\section*{Characteristic impedance of a centred stripline of zero thickness}

\paragraph{Model.}
Two grounded planes lie at $y=\pm b/2$ and extend without limit in $x$ and $z$. A strip of zero thickness occupies $|x|\le w/2$, $y=0$, and runs along $z$. All conductors are perfect. The space between the planes is filled with a uniform, isotropic, lossless dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and permeability $\mu_0$. The wave considered is the transverse electromagnetic (TEM) wave with both planes at zero potential. These premises set the range of validity of all results below.

\paragraph{Conventions.}
Units are SI. $V$ and $I$ are the voltage and current amplitudes of the strip in a wave travelling towards $+z$, and $Z_0=V/I$. $C$ and $L$ are capacitance and inductance per unit length. Define
\begin{equation}
v=\frac{1}{\sqrt{\mu_0\varepsilon}}=\frac{c}{\sqrt{\varepsilon_r}},\qquad
\eta=\sqrt{\frac{\mu_0}{\varepsilon}}=\frac{\eta_0}{\sqrt{\varepsilon_r}},\qquad
\eta_0=\mu_0c .
\end{equation}
The complete elliptic integral of the first kind takes the modulus $k$, with $0<k<1$, as its argument:
\begin{equation}\label{eq:K}
K(k)=\int_0^1\frac{ds}{\sqrt{(1-s^2)(1-k^2s^2)}} .
\end{equation}
Write $k'=\sqrt{1-k^2}$, $K=K(k)$ and $K'=K(k')$. A prime marks the complementary quantity, not a derivative.

\subsection*{Problem 1. From the wave to electrostatics}
Show that the TEM field follows from a two-dimensional potential. Express $Z_0$ and $L$ through $C$.

\paragraph{Solution.}
Take transverse fields $\mathbf e(x,y)$ and $\mathbf h(x,y)$, each multiplied by $\exp[i(\beta z-\omega t)]$. The $z$ component of Faraday's law makes $\mathbf e$ curl-free in the cross-section, and Gauss's law makes it divergence-free. Hence
\begin{equation}\label{eq:laplace}
\mathbf e=-\nabla\phi,\qquad \nabla^2\phi=0 ,
\end{equation}
with $\phi=V$ on the strip, $\phi=0$ on the planes and $\phi\to0$ as $|x|\to\infty$. This is the electrostatic problem that defines $C$. The transverse parts of the two curl equations are
\begin{equation}
\beta\,\hat{\mathbf z}\times\mathbf e=\omega\mu_0\mathbf h,\qquad
\beta\,\hat{\mathbf z}\times\mathbf h=-\omega\varepsilon\,\mathbf e .
\end{equation}
Together they give $\beta=\omega/v$ and $\mathbf h=\hat{\mathbf z}\times\mathbf e/\eta$.

Let $\mathbf n$ be the unit normal from a conductor into the dielectric. The surface charge density is $\sigma=\varepsilon\,\mathbf n\cdot\mathbf e$, and the surface current density is
\begin{equation}\label{eq:current}
\mathbf n\times\mathbf h=\frac{\mathbf n\cdot\mathbf e}{\eta}\,\hat{\mathbf z}=v\sigma\,\hat{\mathbf z} .
\end{equation}
Integration over both faces of the strip gives $I=vCV$. The magnetic flux per unit length between the strip and either plane is $\mu_0V/\eta=V/v$, and it equals $LI$. Therefore
\begin{equation}\label{eq:ZC}
Z_0=\frac{1}{vC}=\eta\,\frac{\varepsilon}{C},\qquad L=\frac{1}{v^2C}=\frac{Z_0}{v} .
\end{equation}
It remains to find the pure number $C/\varepsilon$.

\subsection*{Problem 2. Symmetry and conformal invariance}
Reduce the problem to the upper half of the cross-section. Show that a conformal map leaves the capacitance of that half unchanged.

\paragraph{Solution.}
By the maximum principle, the boundary problem \eqref{eq:laplace} has at most one continuous solution. The reflection $y\to-y$ preserves the boundary data, so $\phi$ is even in $y$. Thus $\partial\phi/\partial y=0$ on the midplane outside the strip. The region $D$, defined by $0<y<b/2$, has four boundary pieces:
\begin{itemize}
\item the strip, $y=0$ and $|x|<w/2$, with $\phi=V$;
\item the upper plane, $y=b/2$, with $\phi=0$;
\item two flux-free pieces, $y=0$ with $x>w/2$ or $x<-w/2$, on which the normal derivative vanishes.
\end{itemize}
The two halves store equal energy, so $C_D=C/2$, where
\begin{equation}\label{eq:energy}
\tfrac12C_DV^2=\frac{\varepsilon}{2}\int_D|\nabla\phi|^2\,dx\,dy .
\end{equation}
Put $\zeta=x+iy$ and let $W(\zeta)$ be holomorphic and one-to-one on $D$. With $J=|dW/d\zeta|^2$, the Cauchy--Riemann equations give
\begin{equation}
\nabla_\zeta^2\phi=J\,\nabla_W^2\phi,\qquad
|\nabla_\zeta\phi|^2=J\,|\nabla_W\phi|^2,\qquad
dA_W=J\,dA_\zeta ,
\end{equation}
where $dA$ is the area element. A harmonic function stays harmonic, and $J$ cancels from \eqref{eq:energy}. Boundary potentials are carried over unchanged. Angles are preserved, so a flux-free boundary stays flux-free. Hence $C_D$ may be computed in the image of $D$.

\subsection*{Problem 3. Opening the region onto a half-plane}
Map $D$ onto the upper half of a $u$ plane, with the strip edges at $u=\pm1$. Locate the four boundary pieces.

\paragraph{Solution.}
The function $p=\exp(2\pi\zeta/b)$ maps $D$ one-to-one onto $0<\arg p<\pi$. The M\"obius map $t=(p-1)/(p+1)$ has real coefficients and positive determinant, so it maps this half-plane onto itself. The composition is $t=\tanh(\pi\zeta/b)$.

Write $\xi=\pi x/b$. On the midplane $t=\tanh\xi$, which covers $-1<t<1$. On the upper plane $t=\tanh(\xi+i\pi/2)=\coth\xi$, which covers $|t|>1$. The strip edges go to $t=\pm k$, where
\begin{equation}\label{eq:k}
a=\frac{\pi w}{2b},\qquad k=\tanh a,\qquad k'=\operatorname{sech}a,\qquad \frac{k}{k'}=\sinh a .
\end{equation}
Rescale by $k$:
\begin{equation}\label{eq:u}
u=\frac1k\tanh\frac{\pi\zeta}{b} .
\end{equation}
On the real $u$ axis the strip is $|u|<1$, the flux-free pieces are $1<|u|<1/k$, and the upper plane is $|u|>1/k$. The far ends $x\to\pm\infty$ go to $u=\pm1/k$. The point $\zeta=ib/2$, above the strip centre, goes to $u=\infty$.

\subsection*{Problem 4. Folding the half-plane into a rectangle}
Find the image of $\operatorname{Im}u>0$ under
\begin{equation}\label{eq:W}
W(u)=\int_0^u\frac{ds}{\sqrt{(1-s^2)(1-k^2s^2)}} ,
\end{equation}
where the root is $+1$ at $s=0$ and is continued through the upper half-plane.

\paragraph{Solution.}
Equation \eqref{eq:W} is a Schwarz--Christoffel map with exponent $-1/2$ at each of the four points $\pm1$, $\pm1/k$. Its image is a polygon with four right angles, a rectangle. Follow the real axis from $u=0$ to the right. Each passage above a branch point multiplies the integrand by $i$.

For $0<u<1$ the integrand is positive. By \eqref{eq:K}, $W$ runs from $0$ to $K$.

For $1<u<1/k$ the integrand is $i$ times a positive number, so $W$ moves upwards. Substitute $u=(1-k'^2s^2)^{-1/2}$ with $0<s<1$. Then
\begin{equation}
u^2-1=k'^2s^2u^2,\qquad 1-k^2u^2=k'^2(1-s^2)u^2,\qquad du=k'^2s\,u^3\,ds ,
\end{equation}
and the height gained is
\begin{equation}
\int_1^{1/k}\frac{du}{\sqrt{(u^2-1)(1-k^2u^2)}}
=\int_0^1\frac{ds}{\sqrt{(1-s^2)(1-k'^2s^2)}}=K' .
\end{equation}

For $u>1/k$ the integrand is negative, so $W$ moves to the left. The substitution $u=1/(ks)$ gives the distance
\begin{equation}
\int_{1/k}^\infty\frac{du}{\sqrt{(u^2-1)(k^2u^2-1)}}=K ,
\end{equation}
so $W(\infty)=iK'$. The negative real axis gives the mirror image in the imaginary $W$ axis. The rectangle is therefore
\begin{equation}
-K<\operatorname{Re}W<K,\qquad 0<\operatorname{Im}W<K' .
\end{equation}
Its bottom is the strip, its top is the upper plane, and its vertical sides are the flux-free pieces.

\subsection*{Problem 5. Capacitance and impedance}
Solve for the potential in the rectangle. Obtain $C$ and $Z_0$, and find the width at which $Z_0=\eta/4$.

\paragraph{Solution.}
The linear function
\begin{equation}\label{eq:phi}
\phi=V\left(1-\frac{\operatorname{Im}W}{K'}\right)
\end{equation}
is harmonic, equals $V$ on the bottom and $0$ on the top, and has zero normal derivative on the sides. The ends $x\to\pm\infty$ map to the top corners, so $\phi$ vanishes there as required. The rectangle is a parallel-plate capacitor of half-width $K$ and gap $K'$ with a uniform field. Thus $C_D=2\varepsilon K/K'$, and
\begin{equation}\label{eq:C}
C=4\varepsilon\,\frac{K(k)}{K(k')} .
\end{equation}
Insert this in \eqref{eq:ZC}:
\begin{equation}\label{eq:Z}
\boxed{\,Z_0=\frac{\eta_0}{4\sqrt{\varepsilon_r}}\,\frac{K(k')}{K(k)},\qquad
k=\tanh\frac{\pi w}{2b},\qquad k'=\operatorname{sech}\frac{\pi w}{2b}\,}
\end{equation}
No step used an expansion, so \eqref{eq:Z} is exact for the stated model at every $w/b>0$. The geometry enters through the ratio $w/b$: scaling the whole cross-section leaves $Z_0$ unchanged.

The prefactor is $\eta_0/4=94.183\,\Omega$. Rounding $\eta_0$ to $120\pi\,\Omega$ gives
\begin{equation}\label{eq:Z30}
Z_0\approx\frac{30\pi}{\sqrt{\varepsilon_r}}\,\frac{K(k')}{K(k)}\ \Omega ,
\end{equation}
which is higher than \eqref{eq:Z} by 0.069\,\%.

For $k=k'$ the two integrals are equal and $Z_0=\eta/4$. By \eqref{eq:k} this means $\sinh a=1$, or $w/b=(2/\pi)\ln(1+\sqrt2)=0.561$.

\subsection*{Problem 6. Where the current flows}
Find the charge density on the strip and on the planes. Bound the fraction $f(X)$ of the return current that flows at $|x|>X$.

\paragraph{Solution.}
Apply the chain rule to \eqref{eq:u} and \eqref{eq:W}. With $\theta=\pi\zeta/b$ and the identity $k^2\cosh^2\theta-\sinh^2\theta=k'^2(\sinh^2a-\sinh^2\theta)$,
\begin{equation}
\frac{dW}{d\zeta}=\frac{\pi}{b\,k'\sqrt{\sinh^2a-\sinh^2\theta}} .
\end{equation}
The root is positive on the line $x=0$. From \eqref{eq:phi}, $e_y=(V/K')\operatorname{Re}(dW/d\zeta)$. Each face of the strip therefore carries
\begin{equation}\label{eq:sigs}
\sigma_s(x)=\frac{\pi\varepsilon V}{b\,k'K'\sqrt{\sinh^2a-\sinh^2\xi}},\qquad |x|<\frac w2 .
\end{equation}
The density is smallest at the centre. At a distance $d\to0$ from an edge the radicand behaves as $(\pi d/b)\sinh2a$, so $\sigma_s$ diverges as $d^{-1/2}$, which is integrable. Across the strip $W$ runs from $-K$ to $K$. The two faces thus hold $4\varepsilon VK/K'$ per unit length, in agreement with \eqref{eq:C}.

On the upper plane $\sinh\theta=i\cosh\xi$ and $\mathbf n=-\hat{\mathbf y}$. By symmetry each plane carries
\begin{equation}
\sigma_g(x)=-\frac{\pi\varepsilon V}{b\,k'K'\sqrt{\sinh^2a+\cosh^2\xi}} .
\end{equation}
By \eqref{eq:current}, current is distributed like charge. Add the four tails (two planes, two sides) and divide by $CV$:
\begin{equation}\label{eq:f}
f(X)=\frac{1}{k'K}\int_{\pi X/b}^\infty\frac{d\xi}{\sqrt{\sinh^2a+\cosh^2\xi}}
<\frac{2}{k'K}\exp\left(-\frac{\pi X}{b}\right).
\end{equation}
The inequality holds because the root exceeds $\tfrac12\exp\xi$. The top of the rectangle is as long as its bottom, so $f(0)=1$: the planes return the whole strip current. The return current decays sideways with decay length $b/\pi$.

\subsection*{Problem 7. Wide and narrow strips}
Find the limiting forms of \eqref{eq:Z} for $w/b\to\infty$ and $w/b\to0$. Use the standard limits $K(k)=\pi/2+O(k^2)$ and $K(k')=\ln(4/k)+o(1)$ for $k\to0$, and the same with $k$ and $k'$ exchanged.

\paragraph{Solution.}
For a wide strip $k'\to0$ exponentially in $a$. Then $K'\to\pi/2$ and $K=\ln(4\cosh a)+o(1)=a+\ln2+o(1)$. Hence
\begin{equation}\label{eq:wide}
C\simeq4\varepsilon\left(\frac wb+\frac{2\ln2}{\pi}\right),\qquad
Z_0\simeq\frac{\eta}{4\left[w/b+(2\ln2)/\pi\right]} .
\end{equation}
The first term, $C_{\mathrm{pp}}=4\varepsilon w/b$, is that of two parallel-plate capacitors of width $w$ and gap $b/2$. The second is independent of $w$. It assigns to each of the two edges a fringing capacitance $(4\ln2/\pi)\,\varepsilon=0.883\,\varepsilon$.

For a narrow strip $k\simeq a\to0$. Then $K\to\pi/2$ and $K'\simeq\ln(4/a)$, so
\begin{equation}\label{eq:narrow}
Z_0\simeq\frac{\eta}{2\pi}\ln\frac{8b}{\pi w} .
\end{equation}
Thus $Z_0$ tends to zero for wide strips and diverges logarithmically for narrow ones.

The ratio $w/b$ alone, whatever $\varepsilon_r$, sets the accuracy of the two limiting forms, and the figure shows the percentage by which \eqref{eq:wide} and \eqref{eq:narrow} each fall below the exact $Z_0$ of \eqref{eq:Z}. As the strip widens, the error of the narrow-strip form grows and that of the wide-strip form falls. The two are equal at $w/b=0.35$, where both forms are low by a little over one percent; on either side the appropriate form is more accurate than this.

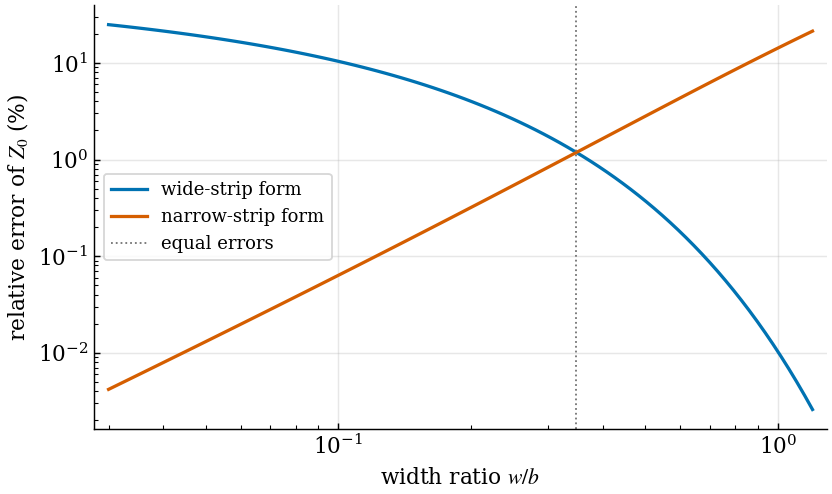

\subsection*{Problem 8. Sensitivity and synthesis}
Find $S=\partial\ln Z_0/\partial\ln w$. Show that each positive target impedance $Z_t$ belongs to one width, and find that width.

\paragraph{Solution.}
Let $E$ and $E'$ be the complete elliptic integrals of the second kind with moduli $k$ and $k'$. The standard derivatives are
\begin{equation}
\frac{dK}{dk}=\frac{E-k'^2K}{kk'^2},\qquad
\frac{dK'}{dk}=-\frac{E'-k^2K'}{kk'^2} .
\end{equation}
With Legendre's relation $EK'+E'K-KK'=\pi/2$ they give
\begin{equation}
\frac{d}{dk}\frac{K'}{K}=-\frac{EK'+E'K-KK'}{kk'^2K^2}=-\frac{\pi}{2kk'^2K^2} .
\end{equation}
Since $dk/da=k'^2$ and $a$ is proportional to $w/b$,
\begin{equation}\label{eq:S}
S=-\frac{\pi a}{2kKK'},\qquad
\frac{dZ_0}{Z_0}=S\left(\frac{dw}{w}-\frac{db}{b}\right)-\frac12\,\frac{d\varepsilon_r}{\varepsilon_r} .
\end{equation}
$S$ is negative, so $Z_0$ falls strictly with $w$. By Problem 7 it covers all positive values. Each target therefore belongs to one width.

The target fixes $K'/K=4Z_t/\eta$, and with it the nome
\begin{equation}\label{eq:q}
q=\exp\left(-\frac{\pi K'}{K}\right)=\exp\left(-\frac{4\pi Z_t}{\eta}\right).
\end{equation}
Jacobi's inversion formulas state that $k/k'=(\vartheta_2/\vartheta_4)^2$, where
\begin{equation}
\vartheta_2=2q^{1/4}\sum_{n=0}^\infty q^{n(n+1)},\qquad
\vartheta_4=1+2\sum_{n=1}^\infty(-1)^nq^{n^2} .
\end{equation}
With $k/k'=\sinh a$ from \eqref{eq:k}, the width is
\begin{equation}\label{eq:synth}
w_t=\frac{2b}{\pi}\operatorname{arsinh}\left[\left(\frac{\vartheta_2}{\vartheta_4}\right)^2\right].
\end{equation}

\subsection*{Problem 9. A stripline in an FR-4 substrate}
A strip of width $w=100\,\mu$m lies midway between planes $b=250\,\mu$m apart. Represent the FR-4 by a uniform, isotropic, lossless model dielectric with an assumed $\varepsilon_r=4.0$. The results are those of this model.
\begin{enumerate}
\item[(a)] Find $Z_0$, $C$, $L$ and the delay per unit length.
\item[(b)] Compare with the parallel-plate term and the two limiting forms.
\item[(c)] Find a distance $X$ beyond which less than the fraction 0.01 of the return current flows.
\item[(d)] Find the effect of a width error of $\pm10\,\mu$m.
\item[(e)] Find the width for $Z_t=50\,\Omega$ at the same plane spacing.
\end{enumerate}

\paragraph{Solution.}
(a) The ratio is $w/b=0.40$. Equations \eqref{eq:k} and \eqref{eq:K} give
\begin{equation}
a=0.6283,\qquad k=0.5569,\qquad k'=0.8306,
\end{equation}
\begin{equation}
K=1.7199,\qquad K'=2.0607,\qquad K'/K=1.198 .
\end{equation}
With $\eta/4=47.09\,\Omega$, equation \eqref{eq:Z} yields
\begin{equation}
\boxed{\,Z_0=56.4\,\Omega\,}
\end{equation}
For another permittivity the same cross-section has $Z_0=112.8\,\Omega/\sqrt{\varepsilon_r}$. From \eqref{eq:C} and \eqref{eq:ZC},
\begin{equation}
C=118\ \mathrm{pF/m},\qquad
L=376\ \mathrm{nH/m},\qquad
1/v=6.67\ \mathrm{ps/mm} .
\end{equation}

(b) The parallel-plate term is $C_{\mathrm{pp}}=56.7$ pF/m, or 47.9\,\% of $C$. Fringing thus supplies more than half of the capacitance. The wide-strip form \eqref{eq:wide} gives $56.0\,\Omega$, low by 0.79\,\%. The narrow-strip form \eqref{eq:narrow} gives $55.5\,\Omega$, low by 1.7\,\%.

(c) Set the bound in \eqref{eq:f} equal to $f_0=0.01$:
\begin{equation}
X=\frac b\pi\ln\frac{2}{k'Kf_0}=393\,\mu\mathrm{m}=1.57\,b .
\end{equation}
A band of width $2X=786\,\mu$m on each plane, centred on the strip, accounts for more than the fraction $1-f_0$ of that plane's current.

(d) Equation \eqref{eq:S} gives $S=-0.500$. To first order, a width error of $\pm10\,\mu$m changes $Z_0$ by $\mp2.82\,\Omega$. The full formula \eqref{eq:Z} gives $59.4\,\Omega$ for the narrower strip and $53.7\,\Omega$ for the wider one.

(e) The target lies below $Z_0$, so the strip must be widened. Equation \eqref{eq:q} gives $q=0.03559$, hence $\vartheta_2=0.8698$ and $\vartheta_4=0.9288$. By \eqref{eq:synth}, the model line has an impedance of $50\,\Omega$ at
\begin{equation}
w_t=0.504\,b=126\,\mu\mathrm{m} .
\end{equation}